# The phase bound for a lossy interferometer: eight margin problems

**Conventions.** The arms carry bosonic modes $a$ and $b$ with number operators $n_a$ and $n_b$. The input state is arbitrary, with finite mean photon numbers $N_a$, $N_b$ and $N=N_a+N_b$, counted before any loss. Each photon passes the phase shift once. The phase difference $\varphi$ is a classical parameter, imprinted by

$$U=e^{i\varphi(n_a-n_b)/2}$$

except in Problem 5. Loss is a beam splitter with vacuum at its other port and a $\varphi$-independent transmission $0<\eta<1$. We abbreviate

$$\epsilon=\frac{1-\eta}{\eta}.$$

A measurement with outcome probabilities $p_j(\varphi)$ has Fisher information $F=\sum_j (p_j')^2/p_j$, where the prime means $d/d\varphi$. The error $\delta\varphi$ is the standard deviation of a locally unbiased estimator, whose mean equals $\varphi$ and has unit slope at the working point. For such an estimator the Cramér–Rao inequality gives $\delta\varphi^2\ge 1/F$.

## Problem 1. How can one inequality cover every measurement?

*The output state is $\sum_l K_l(\varphi)\rho K_l^\dagger(\varphi)$, with Kraus operators obeying $\sum_l K_l^\dagger K_l=1$. Bound $F$ without specifying the detector.*

**Solution.** Write the input $\rho$ as the reduced state of a pure state $|\psi\rangle$ of the light and a spectator system that bypasses the arms. With orthonormal environment states $|l\rangle$, the vector

$$|\Psi\rangle=\sum_l K_l(\varphi)|\psi\rangle|l\rangle$$

purifies the output. A measurement on light and spectator consists of positive operators $E_j$ that sum to the identity, and $p_j=\langle\Psi|E_j|\Psi\rangle$.

Put $|\chi\rangle=|\Psi'\rangle-\langle\Psi|\Psi'\rangle|\Psi\rangle$. Normalisation makes $\langle\Psi|\Psi'\rangle$ imaginary, so the subtracted term drops out of $p_j'=2\,\mathrm{Re}\langle\Psi|E_j|\chi\rangle$. The Cauchy–Schwarz inequality gives $(p_j')^2\le 4p_j\langle\chi|E_j|\chi\rangle$. Divide by $p_j$ and sum to obtain $F\le4\langle\chi|\chi\rangle$. If $|\Psi'\rangle=iG|\Psi\rangle$ with a Hermitian generator $G$, this reads

$$F\le 4\,\mathrm{Var}\,G. \tag{1}$$

The left side is fixed by the output state and the measurement. The right side depends on the Kraus representation. Every representation of the same channel therefore supplies a valid bound, and we may minimise over them.

## Problem 2. What is there to minimise over?

*For one mode with phase shift $\theta$ and transmission $\eta$, find a one-parameter family of Kraus representations.*

**Solution.** The beam splitter takes $|n\rangle|0\rangle$ to $\sum_l\sqrt{B_{nl}}\,|n-l\rangle|l\rangle$, where $l$ counts the lost photons. Hence

$$K_l|n\rangle=\sqrt{B_{nl}}\,|n-l\rangle,\qquad B_{nl}=\binom nl\eta^{\,n-l}(1-\eta)^l .$$

The binomial theorem gives $\sum_lK_l^\dagger K_l=1$. With $\hat n$ the number operator of the mode, define for real $\gamma$

$$K_l^{(\gamma)}(\theta)=e^{i\theta(\hat n-\gamma l)}K_l .$$

The scalar factor $e^{-i\theta\gamma l}$ cancels between $K_l^{(\gamma)}$ and its adjoint, so all $\gamma$ describe the same channel. The purification does depend on $\gamma$. Its generator is

$$g=s-\gamma l, \tag{2}$$

where $s$ counts the surviving photons.

The choice $\gamma=0$ places the phase shift after the loss. Since $K_le^{i\theta\hat n}=e^{i\theta(\hat n+l)}K_l$, the choice $\gamma=-1$ places it before the loss. The order of loss and phase shift thus has no effect on the output state.

## Problem 3. Which properties of the input survive in the bound?

*Evaluate (1) for equal loss in both arms, using the same $\gamma$ in each.*

**Solution.** The arms have $\theta=\pm\varphi/2$, so $G=(g_a-g_b)/2$. This operator is diagonal in the numbers $s_a,l_a,s_b,l_b$. These numbers fix the input numbers through $n=s+l$, so different input number states cannot interfere in the distribution of $G$. That distribution follows from drawing $(n_a,n_b)$ from the input photon statistics and then drawing two independent binomial losses.

At given $n$, the lost number $l$ has mean $(1-\eta)n$ and variance $\eta(1-\eta)n$. Write $g=n-(1+\gamma)l$ and introduce

$$\kappa=1-(1+\gamma)(1-\eta),$$

which runs over all real numbers as $\gamma$ does. Then

$$\langle g\rangle_n=\kappa n,\qquad \mathrm{Var}_n\,g=(1+\gamma)^2\eta(1-\eta)n=\frac{(1-\kappa)^2}{\epsilon}\,n. \tag{3}$$

By the law of total variance, the variance of $g_a-g_b$ is the variance of its conditional mean plus the mean of its conditional variance. With $V=\mathrm{Var}(n_a-n_b)$ in the input,

$$F\le\kappa^2V+(1-\kappa)^2\,\frac N\epsilon. \tag{4}$$

The input enters through the two numbers $V$ and $N$. If an arm carries many modes with the same phase and transmission, their binomial losses add to a binomial loss. Equation (4) then holds with $n_a$ and $n_b$ counting all photons of each arm, which includes trains of mutually entangled pulses.

## Problem 4. Where does the quadratic growth disappear?

*Minimise (4) and obtain a bound that depends on the input through $N$ alone.*

**Solution.** The two orderings of Problem 2 do not suffice. Phase before loss has $\kappa=1$ and gives $F\le V$. Phase after loss has $\kappa=\eta$ and gives $F\le\eta^2V+\eta(1-\eta)N$. For the state $(|N,0\rangle+|0,N\rangle)/\sqrt2$ we have $V=N^2$, and both bounds grow quadratically.

For $0<V<\infty$, complete the square with $\kappa_*=N/(N+\epsilon V)$:

$$\kappa^2V+(1-\kappa)^2\frac N\epsilon=\left(V+\frac N\epsilon\right)(\kappa-\kappa_*)^2+\left(\frac1V+\frac\epsilon N\right)^{-1}.$$

The minimum lies at $\kappa=\kappa_*$, so

$$\delta\varphi^2\ge\frac1F\ge\frac1V+\frac\epsilon N. \tag{5}$$

To remove $V$, choose $\kappa=0$, that is $\gamma=1/\epsilon$. The weighted count of lost photons in (2) then cancels the count of survivors on average, for each $n$. The conditional mean in (3) vanishes, so this choice needs no assumption about $V$. For any input state and any measurement,

$$\boxed{F\le\frac{\eta N}{1-\eta},\qquad \delta\varphi\ge\sqrt{\frac{1-\eta}{\eta N}}}. \tag{6}$$

For a definite total photon number, $V\le N^2$, and (5) gives $\delta\varphi^2\ge1/N^2+\epsilon/N$. The loss term exceeds the Heisenberg term $1/N^2$ once $N>1/\epsilon$.

## Problem 5. Why does a single lossy arm give one half?

*(a) Put the phase, $U=e^{i\varphi n_a}$, and the loss in the sample arm $a$, with arm $b$ lossless. (b) Connect the result to (6) by allowing different losses $\epsilon_a$ and $\epsilon_b$.*

**Solution.** (a) Now $G=g_a$, without the factor $1/2$. Equations (1) and (3) with $\kappa=0$ give $F\le4N_a/\epsilon$. Since $N_a\le N$, any input state obeys

$$\boxed{\delta\varphi\ge\frac12\sqrt{\frac{1-\eta}{\eta N_a}}\ge\frac12\sqrt{\frac{1-\eta}{\eta N}}}. \tag{7}$$

The last expression is half of (6). Approaching it requires $N_a/N\to1$; an even division of the photons makes the first bound $\sqrt2$ times the last.

(b) Assume that the input, including any spectator that is measured, commutes with $n_a+n_b$. The generators $wn_a-(1-w)n_b$ with different real $w$ differ by multiples of $n_a+n_b$, so they all produce the same state. Take $G=wg_a-(1-w)g_b$ with $\kappa=0$ in each arm:

$$F\le4\left[\frac{w^2N_a}{\epsilon_a}+\frac{(1-w)^2N_b}{\epsilon_b}\right].$$

The choice $w=\sqrt{\epsilon_a}/(\sqrt{\epsilon_a}+\sqrt{\epsilon_b})$ makes the coefficients of $N_a$ and $N_b$ equal, and therefore

$$\delta\varphi\ge\frac{\sqrt{\epsilon_a}+\sqrt{\epsilon_b}}{2\sqrt N}. \tag{8}$$

Each arm contributes one term. Equal losses reproduce (6), and $\epsilon_b\to0$ leaves half of it. For inputs that do not commute with $n_a+n_b$, the stated form of $U$ remains a premise of (6) and of (7).

## Problem 6. What does squeezed plus coherent light achieve?

*A balanced beam splitter forms $a=(u+d)/\sqrt2$ and $b=(u-d)/\sqrt2$. Mode $u$ holds a coherent state of real amplitude $\alpha>0$, and mode $d$ holds squeezed vacuum. For equal loss, find the error of homodyne detection at the dark port, at $\varphi=0$.*

**Solution.** Equal loss multiplies both mode operators by $\sqrt\eta$ and adds independent vacuum modes. A unitary mixture of vacuum modes is again vacuum, so equal loss commutes with beam splitters and phase shifts. Successive equal losses therefore combine into one, with $\eta$ the product of their transmissions.

The arms apply $a\to e^{i\varphi/2}a$ and $b\to e^{-i\varphi/2}b$. Recombination into $(a-b)/\sqrt2$ gives, with a vacuum mode $v$,

$$d_{\rm out}=\sqrt\eta\left(d\cos\frac\varphi2+iu\sin\frac\varphi2\right)+\sqrt{1-\eta}\;v .$$

Measure $Y=-i(d_{\rm out}-d_{\rm out}^\dagger)$, normalised to unit vacuum variance. The local oscillator bypasses the arms, so it is a spectator and does not count in $N$. Orient the squeezing so that $-i(d-d^\dagger)$ has variance $e^{-2r}$, with $r\ge0$. The squeezed vacuum contains $\sinh^2r$ photons on average, so $N=\alpha^2+\sinh^2r$. Then

$$\langle Y\rangle=2\sqrt\eta\,\alpha\sin\frac\varphi2,\qquad \mathrm{Var}\,Y\big|_{\varphi=0}=\eta e^{-2r}+1-\eta .$$

The estimator $Y/(\sqrt\eta\,\alpha)$ is locally unbiased at $\varphi=0$, and its variance is

$$\delta\varphi^2=\frac{e^{-2r}+\epsilon}{N-\sinh^2r}. \tag{9}$$

At $r=0$ this is the shot-noise value $\delta\varphi_{\rm coh}^2=1/(\eta N)$. The arms then hold independent Poisson distributions, so $V=N$, and (5) is met with equality.

## Problem 7. Is the bound reached once the squeezed photons are counted?

*Minimise (9) at fixed $N$, and let $N\to\infty$ at fixed $\eta$.*

**Solution.** Squeezing lowers the numerator of (9) but takes photons from the coherent beam. With $x=e^{2r}$ and $M=4N+2$, the identity $\sinh^2r=(x+1/x-2)/4$ gives

$$\delta\varphi^2=\frac{4(1+\epsilon x)}{Mx-x^2-1}.$$

The derivative with respect to $x$ has the sign of $\epsilon x^2+2x-M-\epsilon$. This expression equals $-4N$ at $x=1$ and increases with $x$, while $\delta\varphi^2$ diverges as $\alpha\to0$. There is thus a single minimum, at

$$x_*=\frac{\sqrt{(1+\epsilon)^2+4\epsilon N}-1}{\epsilon}. \tag{10}$$

At a stationary point a quotient equals the quotient of the derivatives, here $4\epsilon/(M-2x_*)$. Since $x_*=2\sqrt{N/\epsilon}+O(1)$,

$$\delta\varphi_{\min}^2=\frac{\epsilon}{N-(x_*-1)/2}=\frac\epsilon N\left[1+\frac1{\sqrt{\epsilon N}}+O\!\left(\frac1N\right)\right]. \tag{11}$$

Squeezed plus coherent light therefore saturates (6) asymptotically. Its Fisher information is at least $1/\delta\varphi_{\min}^2$. Consequently no Kraus representation, inside or outside the family of Problem 2, can lower the coefficient $\eta/(1-\eta)$ in (6).

## Problem 8. How much is left to gain in a Michelson interferometer?

*A Michelson interferometer works on a dark fringe at $\lambda$ = 1064 nm with total efficiency $\eta$ = 0.62. For a model, take an assumed total input power $P$ = 1 W, an assumed measuring time $T$ = 1 ms and an assumed input squeezing of 10 dB, defined as $10\log_{10}e^{2r}$. Treat the light within $T$ as one mode per port, the mirror positions as classical parameters, and every loss as equal for both modes. Compare coherent light, squeezed light and the bound.*

**Solution.** By Problem 6, the losses before, within and behind the arms combine into the total efficiency, so (6) applies. Displace the end mirrors by $\pm L/2$. One round trip gives the arm phases $\pm2\pi L/\lambda$, so

$$\varphi=\frac{4\pi L}{\lambda},\qquad \delta L=\frac{\lambda}{4\pi}\,\delta\varphi,\qquad N=\frac{PT\lambda}{hc},$$

with Planck's constant $h$ and the speed of light $c$. The bound on the arm-length difference becomes

$$\delta L\ge\frac1{4\pi}\sqrt{\frac{1-\eta}{\eta}\,\frac{hc\lambda}{PT}}. \tag{12}$$

Here $\epsilon$ = 0.613, and the model has $N$ = 5.36 × 10¹⁵. Define the gain as $10\log_{10}(\delta\varphi_{\rm coh}^2/\delta\varphi^2)$. Equations (9) and (6) give the model's values:

| Case | $\delta\varphi$ (rad) | $\delta L$ (m) | Gain (dB) |
|---|---|---|---|
| Coherent light | 1.74 × 10⁻⁸ | 1.47 × 10⁻¹⁵ | 0 |
| Coherent light with 10 dB squeezing | 1.15 × 10⁻⁸ | 9.77 × 10⁻¹⁶ | 3.55 |
| Bound for any input state | 1.07 × 10⁻⁸ | 9.06 × 10⁻¹⁶ | 4.20 |

With the assumed squeezing, the error is 1.08 times the bound. Solving (9) for an error of 1.01 times the bound gives a squeezing of 19.1 dB. The optimum (10) lies at 82.7 dB, where by (11) the variance exceeds $\epsilon/N$ by a fraction of 1.7 × 10⁻⁸.

The ratio of the bound to the shot-noise error is $\sqrt{1-\eta}$ = 0.616, independent of the assumed power and time. Coherent light would match the bound with $1/(1-\eta)$ = 2.63 times the power. Halving the shot-noise error at the same $N$ and $\eta$ requires $\eta\ge3/4$, which this interferometer does not meet. At a total efficiency of 0.62, no input state and no measurement gains more than 4.20 dB over coherent light of the same mean photon number.

The plot below shows the gain against the mean photon number $N$ at $\eta$ = 0.62, for the assumed squeezing of 10 dB and for the optimal squeezing (10). The fixed squeezing does worse than coherent light at the smallest $N$, where it takes most of the photons from the coherent beam, and levels off at 3.55 dB for large $N$. With optimal squeezing the gain approaches the bound of 4.20 dB from below as $N$ grows.

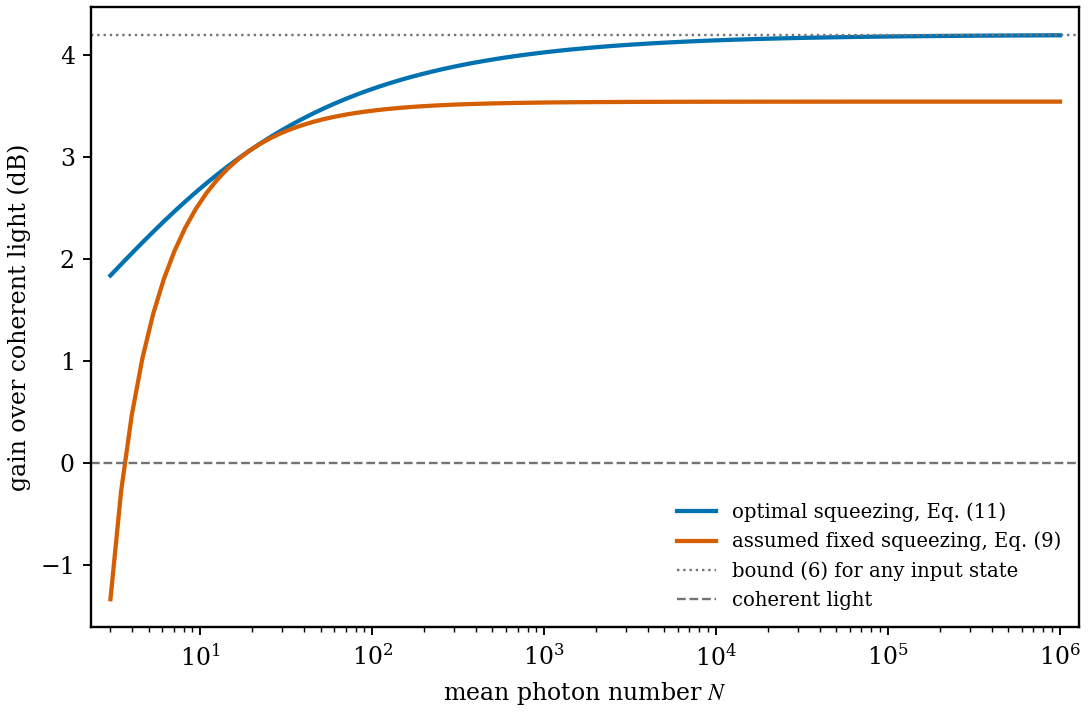

